\section{Capillary restoring torque on a twisted rectangular die}

A rectangular die rests on a liquid film that covers a pad of the same size. When the die is twisted about its vertical axis, the side walls of the film are stretched, and surface tension turns the die back. Eight flat strips of liquid surface are enough to give the torsional stiffness of this film.

\subsection{Premises and conventions}

The die has edges $a$ along $x$ and $b$ along $y$, with the origin at its centre. The film has height $h\ll a,b$ and surface tension $\gamma$. The following premises are used.
\begin{itemize}
\item The contact lines are pinned along the edges of the die and of the pad. The wetted solid areas are then constant, and the variable part of the surface energy is $\gamma$ times the area of the side walls.
\item Stand-offs keep the height $h$ fixed and exert no lateral force or torque.
\item Gravity is left out, and the walls are flat and vertical at zero twist. The liquid is then at the pressure of the surrounding gas.
\item The twist $\theta$, counted positive counterclockwise and measured in radians, satisfies $|\theta|\ll 1$.
\end{itemize}
The torque on the die is $\tau=-dU/d\theta$, where $U$ is the surface energy, and the torsional stiffness is $k_\theta=U''(0)$.

\subsection{One strip of liquid surface}

Consider a flat strip of width $w$ between a segment of the pad edge and the corresponding segment of the die edge. Let the upper segment move by $t$ along the edge and by $n$ normal to it, while it stays parallel to the lower segment. The strip is a parallelogram spanned by the vectors $(w,0,0)$ and $(t,n,h)$. Its squared area is
\begin{equation}
A^2=w^2(t^2+n^2+h^2)-(wt)^2=w^2(h^2+n^2).
\end{equation}
The displacement along the edge drops out, because it shears the strip within its own plane. For $|n|\ll h$ the energy is
\begin{equation}
\gamma A=\gamma w\sqrt{h^2+n^2}\simeq \gamma w h+\frac{1}{2}\,\frac{\gamma w}{h}\,n^2 .
\label{eq:strip}
\end{equation}
Each strip therefore acts as a spring of stiffness $\gamma w/h$ against normal displacement.

\subsection{How many strips an edge needs}

A die displaced by $(u_x,u_y)$ and twisted by $\theta$ moves the point $(x,y)$ of its rim by $(u_x-\theta y,\;u_y+\theta x)$, to first order in $\theta$. On the edges $y=\pm b/2$ the normal displacement is $n=u_y+\theta x$. Its square contains $1$, $x$ and $x^2$, so the strips must reproduce three integrals along the edge:
\begin{equation}
\int_{-a/2}^{a/2}dx=a,\qquad \int_{-a/2}^{a/2}x\,dx=0,\qquad \int_{-a/2}^{a/2}x^2\,dx=\frac{a^3}{12}.
\label{eq:moments}
\end{equation}
A single strip meets the first two conditions if it has width $a$ and sits at $x=0$. Its second moment is then zero, and the third condition fails. Two strips of width $a/2$ at $x=\pm d$ meet the first two conditions for any $d$, and the third requires
\begin{equation}
a d^2=\frac{a^3}{12}\quad\Longrightarrow\quad d=\frac{a}{2\sqrt3}.
\end{equation}
Two strips per edge are thus the smallest number that satisfies (\ref{eq:moments}). The edges $x=\pm a/2$ are treated in the same way, with strips of width $b/2$ at $y=\pm b/(2\sqrt3)$ and normal displacement $n=u_x-\theta y$.

\subsection{Solution of the eight-strip model}

Add the quadratic energies (\ref{eq:strip}) of the eight strips. The terms linear in $d$ cancel between the two strips of each edge, which leaves
\begin{equation}
U=U_0+\frac12\left(\frac{2\gamma b}{h}u_x^2+\frac{2\gamma a}{h}u_y^2+k_\theta\theta^2\right),
\label{eq:modes}
\end{equation}
with
\begin{equation}
\boxed{\;k_\theta=\frac{\gamma\,(a^3+b^3)}{6h}\;}
\label{eq:k}
\end{equation}
The two displacements and the twist are uncoupled. For a square die with $a=b=L$ the torsional stiffness is $\gamma L^3/(3h)$.

For a pure twist the strip energies can also be kept with their square roots. The normal displacements are $\pm\theta a/(2\sqrt3)$ on one pair of edges and $\pm\theta b/(2\sqrt3)$ on the other, so that
\begin{equation}
U(\theta)=2\gamma\left[a\sqrt{h^2+\frac{a^2\theta^2}{12}}+b\sqrt{h^2+\frac{b^2\theta^2}{12}}\,\right].
\label{eq:U8}
\end{equation}
Define the corner shifts in units of the film height,
\begin{equation}
s_a=\frac{\theta a}{2h},\qquad s_b=\frac{\theta b}{2h}.
\end{equation}
Differentiation of (\ref{eq:U8}) gives the torque
\begin{equation}
\tau_8=-\frac{\gamma\theta}{6h}\left[\frac{a^3}{\sqrt{1+s_a^2/3}}+\frac{b^3}{\sqrt{1+s_b^2/3}}\right].
\label{eq:tau8}
\end{equation}
For $s_a,s_b\to0$ this becomes $-k_\theta\theta$ with the stiffness (\ref{eq:k}).

\subsection{Comparison with the continuous wall}

Now let the wall be continuous, formed by straight segments that join each point of the pad edge to the corresponding point of the die edge. Adjacent walls meet along the segments that join the corners. With $\zeta=z/h$ running from 0 to 1, the area element of the wall on $y=b/2$ is, to second order in $\theta$,
\begin{equation}
dA=\left[h+\frac{\theta^2x^2}{2h}-\frac{h\theta^2}{2}\,\zeta(1-\zeta)\right]dx\,d\zeta .
\end{equation}
The second term is the stretching of the strips. The third comes from the rotation of the upper edge relative to the lower one. Integration over the four walls gives
\begin{equation}
k_{\rm wall}=\frac{\gamma(a^3+b^3)}{6h}-\frac{\gamma h(a+b)}{3}.
\label{eq:wall}
\end{equation}
The ratio of the second term to the first is $2h^2(a+b)/(a^3+b^3)$ in magnitude, and it vanishes when $h/a$ and $h/b$ tend to zero at fixed $a/b$. In this limit the continuous wall has the stiffness (\ref{eq:k}) of the eight strips.

\paragraph{Fixed liquid volume.} At height $\zeta$ the cross-section of the twisted film is the original rectangle, rotated and scaled. Its area is $ab[1-2\zeta(1-\zeta)(1-\cos\theta)]$, and the enclosed volume is
\begin{equation}
V=abh\left[1-\frac{1-\cos\theta}{3}\right]\simeq abh\left(1-\frac{\theta^2}{6}\right).
\end{equation}
The missing volume must be restored by a bulge of the walls. To first order in $\theta$ the twisted wall has the normal displacement $u=\theta xz/h$, which satisfies $\nabla^2u=0$. Add a bulge $q f(x,z)$, where $f$ vanishes on the border of the wall and has a nonzero integral. The quadratic energy is
\begin{equation}
\frac{\gamma}{2}\int|\nabla(u+qf)|^2\,dx\,dz=\frac{\gamma}{2}\int|\nabla u|^2\,dx\,dz+\frac{\gamma q^2}{2}\int|\nabla f|^2\,dx\,dz,
\end{equation}
because the mixed term equals $-\gamma q\int f\,\nabla^2u\,dx\,dz=0$ after integration by parts. The restored volume is proportional to $q$ at leading order, so $q\propto\theta^2$, and the bulge costs an energy of order $\theta^4$. Volume conservation therefore leaves the stiffness unchanged.

\paragraph{Larger corner shifts.} Let $h/a$ tend to zero at fixed $s_a$ and $a/b$. The rotation term then drops out, and each edge is a continuous row of strips with $n=\theta x$. The torque is
\begin{equation}
\tau=-\frac{\gamma\theta}{6h}\left[a^3F(s_a)+b^3F(s_b)\right],
\label{eq:tauc}
\end{equation}
where
\begin{equation}
F(s)=3\int_0^1\frac{v^2\,dv}{\sqrt{1+s^2v^2}}
=\frac32\left[\frac{\sqrt{1+s^2}}{s^2}-\frac{\operatorname{arsinh}s}{s^3}\right].
\end{equation}
For small $s$ the two models give
\begin{equation}
F(s)\simeq1-\frac{3s^2}{10},\qquad \frac{1}{\sqrt{1+s^2/3}}\simeq1-\frac{s^2}{6}.
\end{equation}
They share the linear torque and differ in the first correction, since two strips reproduce the integral of $x^2$ but not that of $x^4$. The linear law $\tau=-k_\theta\theta$ requires $s_a^2\ll1$ and $s_b^2\ll1$: the corner shifts must be small compared with $h$, and a shift merely below $h$ does not suffice.

\subsection{Numbers for a laser die}

Take a laser die with $a=$ 1 mm and $b=$ 0.3 mm on a model film of molten tin of height $h=$ 20 $\mu$m. The surface tension is an assumed parameter, $\gamma=$ 0.5 N/m, so the stiffness and torques below belong to the model. Equation (\ref{eq:k}) gives
\[
k_\theta=\text{4.28 \times 10^{-6} N\,m per radian}.
\]
The two edges of length $a$ contribute the fraction $a^3/(a^3+b^3)=$ 0.974 of this stiffness. The rotation term in (\ref{eq:wall}) lowers it by 0.10 per cent.

At a twist of 0.005 rad the ends of the long edges shift by 2.50 $\mu$m, and the linear restoring torque has the magnitude 2.14 × 10⁻⁸ N\,m. The table compares this twist with the one at which $s_a=1$. The last two columns are the torques (\ref{eq:tau8}) and (\ref{eq:tauc}) divided by $-k_\theta\theta$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\theta$ (rad) & $s_a$ & $k_\theta\theta$ (N\,m) & eight strips & continuous edges\\
\hline
0.005 & 0.125 & 2.14 × 10⁻⁸ & 0.9975 & 0.9955\\
0.0400 & 1 & 1.71 × 10⁻⁷ & 0.8692 & 0.8039\\
\hline
\end{tabular}
\end{center}

In both rows the continuous edges give a smaller torque than the eight strips, and both give less than the linear law.

The step from the linear law $k_\theta\theta$ to the torques (\ref{eq:tau8}) and (\ref{eq:tauc}) at larger corner shifts is plotted as torque magnitude against twist, with $a=$ 1 mm, $b=$ 0.3 mm, $h=$ 20 $\mu$m and $\gamma=$ 0.5 N/m held fixed. The three curves leave the origin with the same slope, and both models have bent visibly below the straight line by the marked twist at which $s_a=1$. Beyond it the gap to the linear law keeps growing, and the continuous edges stay below the eight strips.

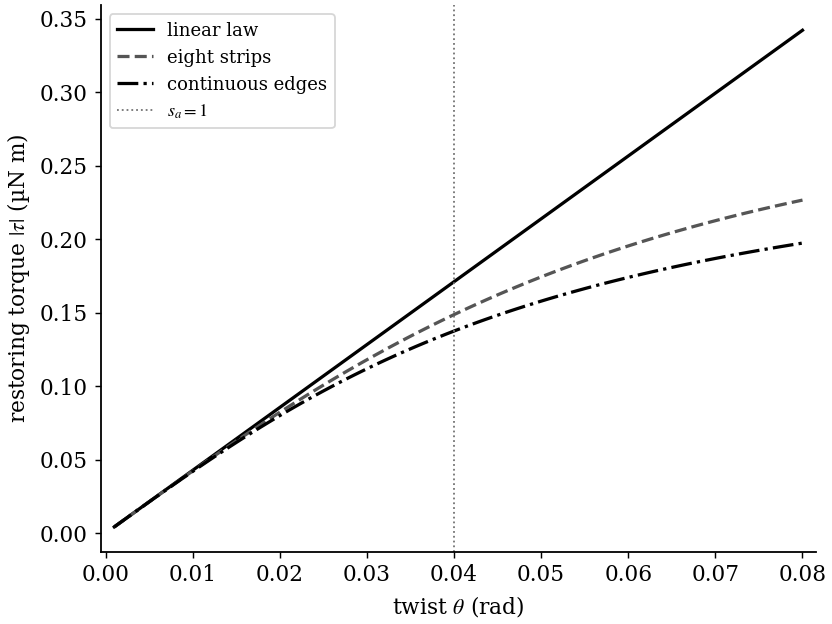

\subsection{A lateral force at the end of the die}

The uncoupled modes (\ref{eq:modes}) also give the response to a small force $P$ along $y$ that acts at the middle of the short edge $x=a/2$. It displaces the centre by $u_y=Ph/(2\gamma a)$ and exerts the torque $Pa/2$, which twists the die by $\theta=Pa/(2k_\theta)$. The loaded end moves by $u_y+\theta a/2$, and the two parts have the ratio
\begin{equation}
\frac{\theta a/2}{u_y}=\frac{3a^3}{a^3+b^3}.
\end{equation}
Surface tension and film height cancel. The ratio is $3/2$ for a square die and 2.92 for the laser die. Under this load, the twist moves the end of the laser die farther than the displacement of its centre does.